Dear colleague,

In the model below, the heating power per volume equals the net inflow of the field's mean energy flux per volume. I derive this heating law and apply it to a doped block irradiated at 2.45 × 10⁹ Hz.

## Problem

A plane wave of frequency $f$ = 2.45 × 10⁹ Hz and intensity $I_0$ = 1 W/cm² travels in vacuum and strikes a flat block of doped semiconductor at normal incidence. The block fills the half-space $z>0$. It is a model material with these assumed parameters:

- real lattice permittivity $\varepsilon_b$ = 12
- real conductivity $\sigma$ = 10 S/m
- relative permeability $\mu=1$
- heat capacity per volume $C$ = 1.6 J/(cm³ K)

The block starts at uniform temperature, and all dissipated energy becomes heat where it is released. Find

1. the heating power density $Q$ just below the surface and the initial rate of temperature rise there,
2. the power per area absorbed between the surface and the depth $d$ = 1 mm.

## Solution

### The heating law

I write real fields as $\mathrm{Re}[\mathbf E\,e^{-i\omega t}]$ with $\omega=2\pi f>0$, so $\mathbf E$ and $\mathbf H$ are complex peak amplitudes. The medium is linear, local, isotropic and constant in time, with $\varepsilon=\varepsilon_1+i\varepsilon_2$ and $\mu=\mu_1+i\mu_2$. Conduction is counted in $\varepsilon$. Maxwell's curl equations are then

$$\nabla\times\mathbf E=i\omega\mu_0\mu\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E .$$

The average over a period of a product of two harmonic quantities with amplitudes $a$ and $b$ is $\tfrac12\mathrm{Re}(ab^*)$. The mean energy flux is therefore $\langle\mathbf S\rangle=\tfrac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$. For its divergence you need

$$\nabla\cdot(\mathbf E\times\mathbf H^*)=\mathbf H^*\cdot(\nabla\times\mathbf E)-\mathbf E\cdot(\nabla\times\mathbf H^*)
=i\omega\left(\mu_0\mu|\mathbf H|^2-\varepsilon_0\varepsilon^*|\mathbf E|^2\right).$$

Half the real part gives

$$\nabla\cdot\langle\mathbf S\rangle=-Q,\qquad Q=\frac{\omega}{2}\left(\varepsilon_0\varepsilon_2|\mathbf E|^2+\mu_0\mu_2|\mathbf H|^2\right).$$

The energy stored in the periodic field returns to its value after each cycle, so the net inflow $Q$ is the dissipated power per volume.

A passive medium cannot deliver net energy over a cycle. Take a standing wave with $E\propto\sin kz$ and $H\propto\cos kz$, where $k^2=\varepsilon\mu\,\omega^2/c^2\neq0$. At $z=0$ the electric term vanishes and the magnetic one does not, so a thin slab around this plane would emit energy if $\mu_2$ were negative. Hence $\mu_2\ge0$. Exchanging sine and cosine gives $\varepsilon_2\ge0$ in the same way.

### The plane wave in the block

With the conduction current written out, the second curl equation reads $\nabla\times\mathbf H=\sigma\mathbf E-i\omega\varepsilon_0\varepsilon_b\mathbf E$. Comparison with the form above gives

$$\varepsilon_1=\varepsilon_b,\qquad \varepsilon_2=\frac{\sigma}{\omega\varepsilon_0}.$$

Let $N=n+i\kappa$ with $N^2=\varepsilon$. Then $n^2-\kappa^2=\varepsilon_1$ and $2n\kappa=\varepsilon_2$, which are solved by

$$n=\sqrt{\frac{|\varepsilon|+\varepsilon_1}{2}},\qquad \kappa=\frac{\varepsilon_2}{2n}.$$

Both are positive, because the wave must decay into the half-space. It has $E=E(0)\,e^{iN\omega z/c}$, and the first curl equation with $\mu=1$ gives $H=N\varepsilon_0c\,E$. The intensity in the block is thus

$$I=\tfrac12 n\varepsilon_0c|E|^2,\qquad I(z)=I(0)\,e^{-\alpha z},\qquad \alpha=\frac{2\omega\kappa}{c}.$$

Since $\mu_2=0$, the heating law becomes

$$Q=\tfrac12\omega\varepsilon_0(2n\kappa)|E|^2=\alpha I .$$

### The surface

Let $E_0$ be the incident amplitude, and $r$ and $t$ the reflected and transmitted amplitudes divided by $E_0$. Continuity of the tangential fields requires $1+r=t$ and $1-r=Nt$, so $t=2/(1+N)$. The incident intensity is $I_0=\tfrac12\varepsilon_0c|E_0|^2$, and the fraction that enters is

$$T=\frac{I(0)}{I_0}=n|t|^2=\frac{4n}{(n+1)^2+\kappa^2}.$$

At the first instant the temperature is uniform and heat conduction vanishes inside the block. The two quantities you want are therefore governed by

$$Q(0)=\alpha T I_0,\qquad \left.\frac{\partial\Theta}{\partial t}\right|_{0}=\frac{Q(0)}{C},\qquad
P(d)=\int_0^d Q\,dz=T I_0\left(1-e^{-\alpha d}\right),$$

where $\Theta$ is the temperature and $P(d)$ the power absorbed per area.

### Numbers

I print rounded values and carry the unrounded ones.

**Optical constants.** The angular frequency is $\omega$ = 2π × 2.45 × 10⁹ s⁻¹ = 1.54 × 10¹⁰ s⁻¹. The loss part of the permittivity is

$\varepsilon_2$ = (10 S/m) / [(1.54 × 10¹⁰ s⁻¹)(8.85 × 10⁻¹² F/m)] = 73.4.

The units cancel because 1 F = 1 S s. With $\varepsilon_1$ = 12 this gives $n$ = 6.57 and $\kappa$ = 5.58. The absorption coefficient is

$\alpha$ = 2 (1.54 × 10¹⁰ s⁻¹)(5.58) / (3.00 × 10⁸ m/s) = 573 m⁻¹ = 5.73 cm⁻¹,

so the intensity falls by a factor $e$ over $1/\alpha$ = 1.74 mm.

**Part 1.** The transmitted fraction is $T$ = 0.297, and the intensity just inside is $I(0)$ = 0.297 × 1 W/cm² = 0.297 W/cm². Hence

$Q(0)$ = (5.73 cm⁻¹)(0.297 W/cm²) = **1.70 W/cm³**,

and the initial heating rate is

$Q(0)/C$ = (1.70 W/cm³) / (1.6 J/(cm³ K)) = **1.06 K/s**.

You can check this through the field. The incident amplitude is $E_0=\sqrt{2I_0/(\varepsilon_0c)}$ = 2740 V/m, and the amplitude just inside is $|t|E_0$ = 584 V/m. Joule's law then gives $\tfrac12\sigma|E(0)|^2$ = ½ (10 S/m)(584 V/m)² = 1.70 W/cm³, the same power density.

**Part 2.** The exponent is $\alpha d$ = (573 m⁻¹)(0.00100 m) = 0.573. The absorbed power per area is

$P(d)$ = (0.297 W/cm²)(1 − e^(−0.573)) = **0.130 W/cm²**.

The fluxes close the balance:

| Share of the incident intensity | W/cm² |
|---|---|
| reflected at the surface | 0.703 |
| absorbed between the surface and $d$ | 0.130 |
| passing the plane $z=d$ | 0.167 |
| sum | 1 |

When you use $Q=\alpha I$, insert the intensity inside the block. Inserting $I_0$ would overstate the heating of this model block by the factor $1/T$ = 3.37.

The share absorbed between the surface and $d$ first rises with conductivity and then falls, with a broad maximum close to the value of this block: a weakly conducting block lets most of the entering power pass the plane $z=d$, and a strongly conducting one reflects most of the incident power. The curves show the three shares of the incident intensity against $\sigma$, with $f$ = 2.45 × 10⁹ Hz, $\varepsilon_b$ = 12 and $d$ = 1 mm held fixed.

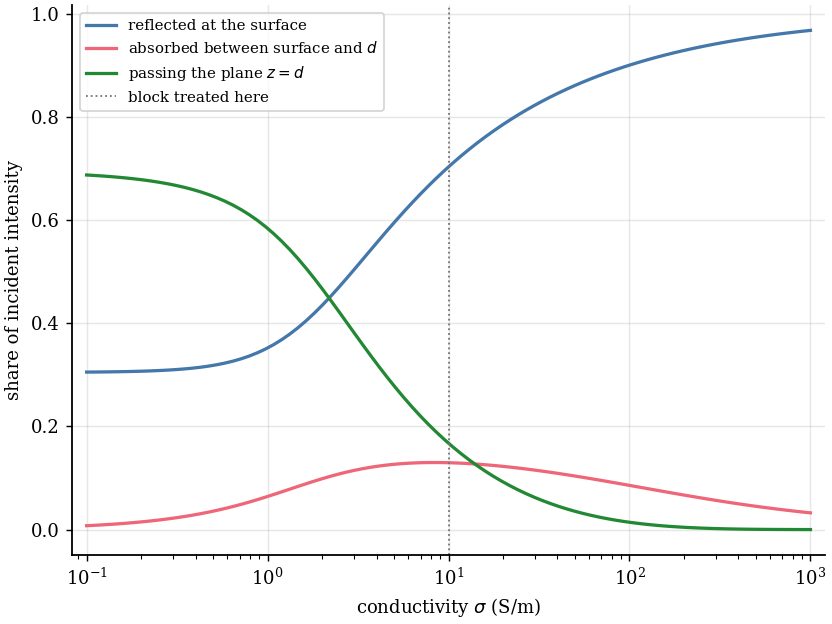

